## Appendix A. Cold-side intermetallic growth in a molten Ni/Sn/Ni joint: a wrong diffusivity and its repair

If the solubility of nickel in molten solder rises with temperature, a thermal gradient makes nickel dissolve at the hot face of a joint, diffuse through the melt and precipitate as intermetallic at the cold face. The first calculation of this growth, in Section A.2, **is wrong**: it uses the diffusivity of nickel in solid tin for a joint that is molten. The later sections expose the error, locate it, derive the correct speed and compare the two answers.

### A.1 Model and conventions

The joint is planar. At time $t=0$ the melt fills $0<x<L$, with the cold face at $x=0$ and the hot face at $x=L$. The concentration $c$ counts nickel atoms per unit volume. The flux $J$ and the velocities of the faces are positive towards the hot side, so a positive velocity of the cold face means that the cold layer thickens. The premises are as follows.

1. The solder is fully molten and at rest relative to both solids. There is no convection, and no volume change on precipitation or dissolution.
2. The temperature is prescribed as $T(x)=T_0+G\,(x-L/2)$ with $G>0$, and latent heat does not alter it.
3. Both electrodes are covered by the same intermetallic, whose fixed nickel concentration $c_i$ exceeds that of the melt. No nickel passes through these layers, so growth by reaction with the electrodes is excluded.
4. Each face holds the adjacent melt at the local solubility $c_s(T)$. The resulting concentrations are $c_c$ at the cold face and $c_h$ at the hot face.
5. Nickel moves by Fick diffusion with a constant diffusivity. There is no Soret drift and no electric current.
6. The gradient is small, and results are taken to first order in $G$ unless stated otherwise.

The solubility is assigned the form

$$c_s(T)=c_0\exp\left[-\frac{H}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\qquad c_s'\equiv\left.\frac{dc_s}{dT}\right|_{T_0}=\frac{c_0H}{k_BT_0^2},\tag{A1}$$

where $H$ is the heat of solution per nickel atom and $k_B$ is Boltzmann's constant.

The given conditions are reflow at 260 °C, that is $T_0$ = 533.15 K, a gap $L$ = 0.1 mm and a gradient $G$ = 100 K/cm. The temperature difference across the melt is then 1 K. All entries in the following table are assumed parameters, so the numerical results belong to this model joint and are not properties of real nickel or tin.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Solubility at $T_0$ | $c_0$ | 10²⁰ cm⁻³ |
| Heat of solution | $H$ | 0.25 eV |
| Nickel concentration in the intermetallic | $c_i$ | 2.5 × 10²² cm⁻³ |
| Diffusivity of nickel in the melt | $D_\ell$ | 5 × 10⁻⁹ m²/s |
| Diffusivity of nickel in solid tin, extrapolated to $T_0$ | $D_s$ | 10⁻¹¹ m²/s |
| Initial thickness of the hot-side layer | $h_0$ | 2000 nm |

Equation (A1) gives $c_s'$ = 1.02 × 10¹⁸ cm⁻³ K⁻¹. The relative change of solubility across the gap, $c_s'GL/c_0$, is 0.0102, which is small as premise 6 requires.

### A.2 The wrong attempt

**The calculation in this section contains a faulty line, and its result is wrong.**

Local saturation fixes the concentration difference between the faces:

$$\Delta c=c_h-c_c=c_s'GL.\tag{W1}$$

In a steady state the diffusion equation reduces to $\partial^2c/\partial x^2=0$. The profile is linear, with slope

$$\frac{\partial c}{\partial x}=\frac{\Delta c}{L}=c_s'G.\tag{W2}$$

The solute is nickel and the solder is tin. The attempt therefore takes the diffusivity of nickel in solid tin, evaluates it at the reflow temperature and writes

$$J=-D_s\,c_s'G.\qquad\text{(wrong)}\tag{W3}$$

Turning a unit volume of melt into intermetallic requires $c_i-c_0$ additional nickel atoms. The arriving flux supplies them, so $(c_i-c_0)\,v=-J$ and

$$v_{\mathrm{wrong}}=\frac{D_s\,G\,c_s'}{c_i-c_0}.\qquad\text{(wrong)}\tag{W4}$$

This speed is 0.00410 nm/s. Between the times $t_1$ = 300 s and $t_2$ = 600 s of a hold at temperature, the cold layer would gain 1.23 nm. The attempt concludes, wrongly, that the gradient leaves both layers almost unchanged.

### A.3 The symptom

Equation (W4) has the dimensions of a speed, gives growth on the cold side and vanishes with $G$. Checks of units, sign and the isothermal limit therefore do not reveal the error.

A limit taken on the melt does reveal it. Let the nickel in the melt become immobile, $D_\ell\to0$. By premise 3 the melt is the sole source of nickel for the cold layer, so sustained growth must stop. Equation (W4) does not contain $D_\ell$ and predicts the same speed as before. It delivers nickel across a liquid through which nickel cannot move.

The error also shows when the formula is used to interpret a thickness. Take a made-up reading, constructed to represent the model joint, in which the cold layer gains 600 nm between $t_1$ and $t_2$. The corresponding speed is $u$ = 2 nm/s, which is 488 times the prediction.

One might try to save $D_s$ by blaming the solubility slope or the temperature of the cold face. To test this, keep $c_h$ at its value from (A1) and treat $c_c$ as free. A steady linear profile then gives

$$v=\frac{D_s}{L}\,\frac{c_h-c_c}{c_i-c_c}.\tag{A2}$$

Because $c_h<c_i$, this speed falls as $c_c$ rises. Its largest admissible value belongs to a perfect sink, $c_c=0$:

$$v_{\max}=\frac{D_s\,c_h}{L\,c_i}.\tag{A3}$$

The bound is 0.402 nm/s, still below the reading. Forcing (A2) to equal $u$ requires

$$c_c=\frac{c_h-p\,c_i}{1-p},\qquad p=\frac{uL}{D_s}.\tag{A4}$$

With $p$ = 0.0200, the ratio $c_c/c_0$ comes out as −4.08. **The attempt needs a negative nickel concentration to account for the reading.** No adjustment of the cold-face solubility can remove this contradiction.

### A.4 The faulty line

The faulty line is (W3). The diffusivity in Fick's law belongs to the phase that occupies the place where the flux is evaluated. By premise 1, every point between the faces lies in the melt, and the joint contains no solid tin. Extrapolating $D_s$ to $T_0$ adjusts the temperature of the coefficient, but it still describes motion through a crystal. The line must read

$$J=-D_\ell\,\frac{\partial c}{\partial x}.\tag{A5}$$

Lines (W1) and (W2) survive. The first is a statement of local equilibrium. In the second, a constant diffusivity cancels from the steady diffusion equation. The attempt thus has the correct steady concentration profile and assigns the wrong flux to it.

### A.5 The mended derivation

**Balance at the faces.** Conservation of nickel with the flux (A5) gives, in the melt,

$$\frac{\partial c}{\partial t}=D_\ell\,\frac{\partial^2c}{\partial x^2}.\tag{A6}$$

When the cold face advances by $v_c\,dt$, a slice of melt of concentration $c_c$ becomes solid of concentration $c_i$. The additional nickel, $(c_i-c_c)\,v_c\,dt$ per unit area, equals the amount $-J\,dt$ that arrives. When the hot face recedes by $v_h\,dt$, it releases an excess $(c_i-c_h)\,v_h\,dt$, which diffusion carries away. Hence

$$(c_i-c_c)\,v_c=D_\ell\left.\frac{\partial c}{\partial x}\right|_{\text{cold}},\qquad (c_i-c_h)\,v_h=D_\ell\left.\frac{\partial c}{\partial x}\right|_{\text{hot}}.\tag{A7}$$

Both $c-c_0$ and the velocities are of first order in $G$. At a fixed time, the displacement of the faces therefore changes the boundary conditions at second order. To first order these conditions are $c=c_0-\Delta c/2$ at $x=0$ and $c=c_0+\Delta c/2$ at $x=L$, with $\Delta c=c_s'GL$. Both brackets in (A7) become $c_i-c_0$.

**Concentration profile.** Let the melt be uniform at $c_0$ when the gradient is applied at $t=0$. The initial departure from the steady line is $\Delta c\,(1/2-x/L)$. It is antisymmetric about the midplane, so its sine series contains the modes $\sin(2\pi mx/L)$ with $m=1,2,\dots$, whose coefficients are $\Delta c/(\pi m)$. Each mode decays according to (A6), giving

$$c=c_0+\Delta c\left[\frac xL-\frac12+\sum_{m=1}^\infty\frac{e^{-m^2t/\tau}}{\pi m}\sin\frac{2\pi mx}{L}\right],\qquad \tau=\frac{L^2}{4\pi^2D_\ell}.\tag{A8}$$

For $t>0$ the slope is the same at the two faces, and (A7) yields

$$v_c=v_h=\frac{D_\ell\,G\,c_s'}{c_i-c_0}\left[1+2\sum_{m=1}^\infty e^{-m^2t/\tau}\right].\tag{A9}$$

The hot layer thins as fast as the cold layer thickens, and the molten gap moves towards the hot side at constant width.

**Growth speed.** For $t\gg\tau$ the sum dies away and leaves

$$\boxed{\,v=\frac{D_\ell\,G}{c_i-c_0}\,\frac{dc_s}{dT}\;\approx\;\frac{D_\ell\,G}{c_i}\,\frac{dc_s}{dT}\,}\tag{A10}$$

with the derivative taken at $T_0$. The second form is the dilute limit $c_0\ll c_i$. It lies below the first by the fraction $c_0/c_i$, here 0.400 %. The model joint has $v$ = 2.05 nm/s, or 2.04 nm/s in the dilute form. The speed now vanishes as $D_\ell\to0$, as Section A.3 demanded.

**Thickness gained.** Integrating (A9) over time gives

$$h(t)=v\left[t+2\tau\sum_{m=1}^\infty\frac{1-e^{-m^2t/\tau}}{m^2}\right].\tag{A11}$$

Since $\sum_{m\ge1}m^{-2}=\pi^2/6$, the excess of $h$ over $vt$ rises from zero towards

$$h_*=\frac{vL^2}{12D_\ell}=\frac{G\,c_s'L^2}{12\,(c_i-c_0)}.\tag{A12}$$

This start-up contribution is 0.342 nm and does not depend on the diffusivity. Including it in the wrong attempt would add at most that amount, so the transient cannot explain the missing growth.

**Check with moving faces.** The linearisation of the profile and of (A1) can be tested by holding the two face temperatures at $T_0\mp GL/2$ while the gap travels at a constant speed $V$. This check leaves out the warming of the moving faces under premise 2. The profile

$$c=c_i-(c_i-c_c)\exp\left[-\frac{V\,(x-Vt)}{D_\ell}\right]\tag{A13}$$

solves (A6) and equals $c_c$ at the cold face, $x=Vt$. It obeys $D_\ell\,\partial c/\partial x=V(c_i-c)$ everywhere, so it satisfies both balances (A7). Requiring $c=c_h$ at $x=Vt+L$ gives

$$V=\frac{D_\ell}{L}\ln\frac{c_i-c_c}{c_i-c_h}.\tag{A14}$$

To first order in $G$ this is the first form of (A10). With $c_c$ and $c_h$ from the unexpanded law (A1) at these fixed face temperatures, the two speeds differ in the model joint by a relative amount of 4.7 × 10⁻⁷.

Equation (A10) holds to first order in $G$ under premises 1–6 for $t\gg\tau$, while the displacement is small compared with $L$ and the hot layer survives, $h<h_0$. At $t_2$ the ratio $h/L$ is 0.0123 and $h/h_0$ is 0.615, so both conditions on the displacement are met.

### A.6 Size of the error

Dividing (A10) by (W4) gives

$$\frac{v}{v_{\mathrm{wrong}}}=\frac{D_\ell}{D_s}.\tag{A15}$$

The gradient, the solubility and the composition of the intermetallic cancel. Equation (A14) is also proportional to the diffusivity, so the same ratio applies to the travelling solution. The size and direction of the error are set by the two assumed diffusivities. In the model joint at 260 °C the attempt is too slow by a factor of 500 and misses 99.8 % of the steady growth.

| Quantity | Wrong, with $D_s$ | Mended, with $D_\ell$ |
|---|---|---|
| Steady growth speed (nm/s) | 0.00410 | 2.05 |
| Relaxation time $\tau$ (s) | 25.3 | 0.0507 |
| Steady gain from $t_1$ to $t_2$ (nm) | 1.23 | 615 |
| Total gain at $t_2$, $vt_2+h_*$ (nm) | 2.80 | 1230 |
| Time $h_0/v$ to consume the hot layer (s) | 4.88 × 10⁵ | 976 |

The total gains differ by a factor of 439. This is less than the ratio of the speeds because both contain the same $h_*$.

Does the wrong attempt come close to the mended growth at any stage of the hold? The plot shows the thickness gained, (A11), on logarithmic axes for each diffusivity, with $L$ = 0.1 mm, $G$ = 100 K/cm and reflow at 260 °C held fixed. The wrong curve lies far below throughout, and the ratio grows towards $D_\ell/D_s$ = 500 as $h_*$ loses its weight: when the mended curve reaches $h_0$, at 976 s, the wrong one has gained only a few nanometres.

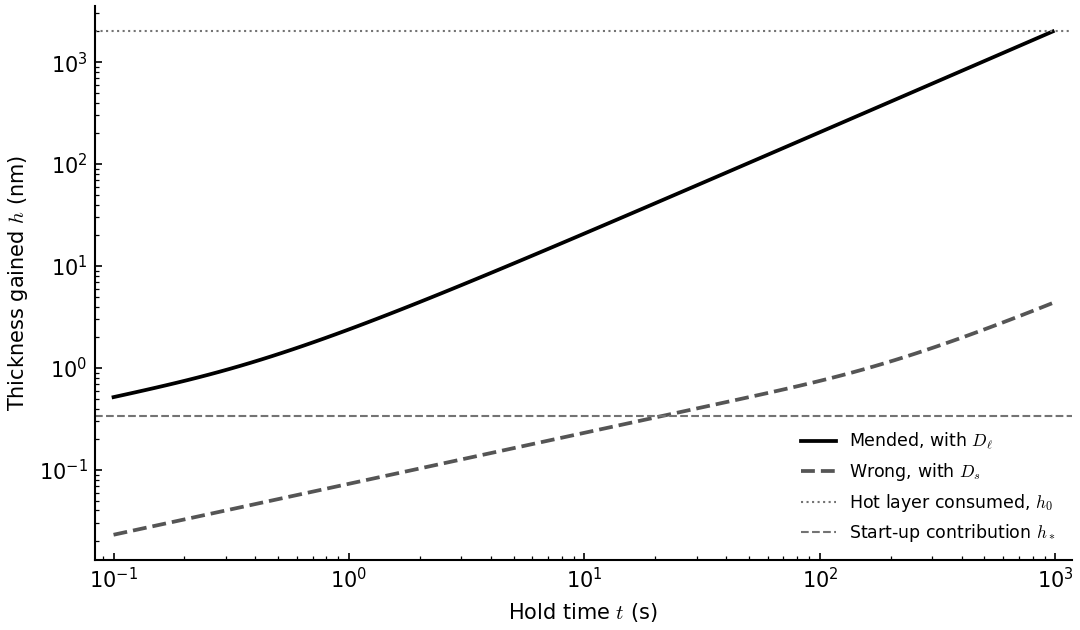

The mended gain between $t_1$ and $t_2$ matches the made-up reading with positive concentrations throughout the melt. Inverting (A10) for that reading gives a diffusivity $u\,(c_i-c_0)/(G\,c_s')$ of 4.88 × 10⁻⁹ m²/s.

The error carries over to the hot side. By $t_2$ the wrong attempt has removed 0.140 % of the hot layer, whereas the mended calculation removes 61.5 %. A hold of 976 s consumes that layer in the model joint, and premise 3, on which (A10) rests, then ceases to hold.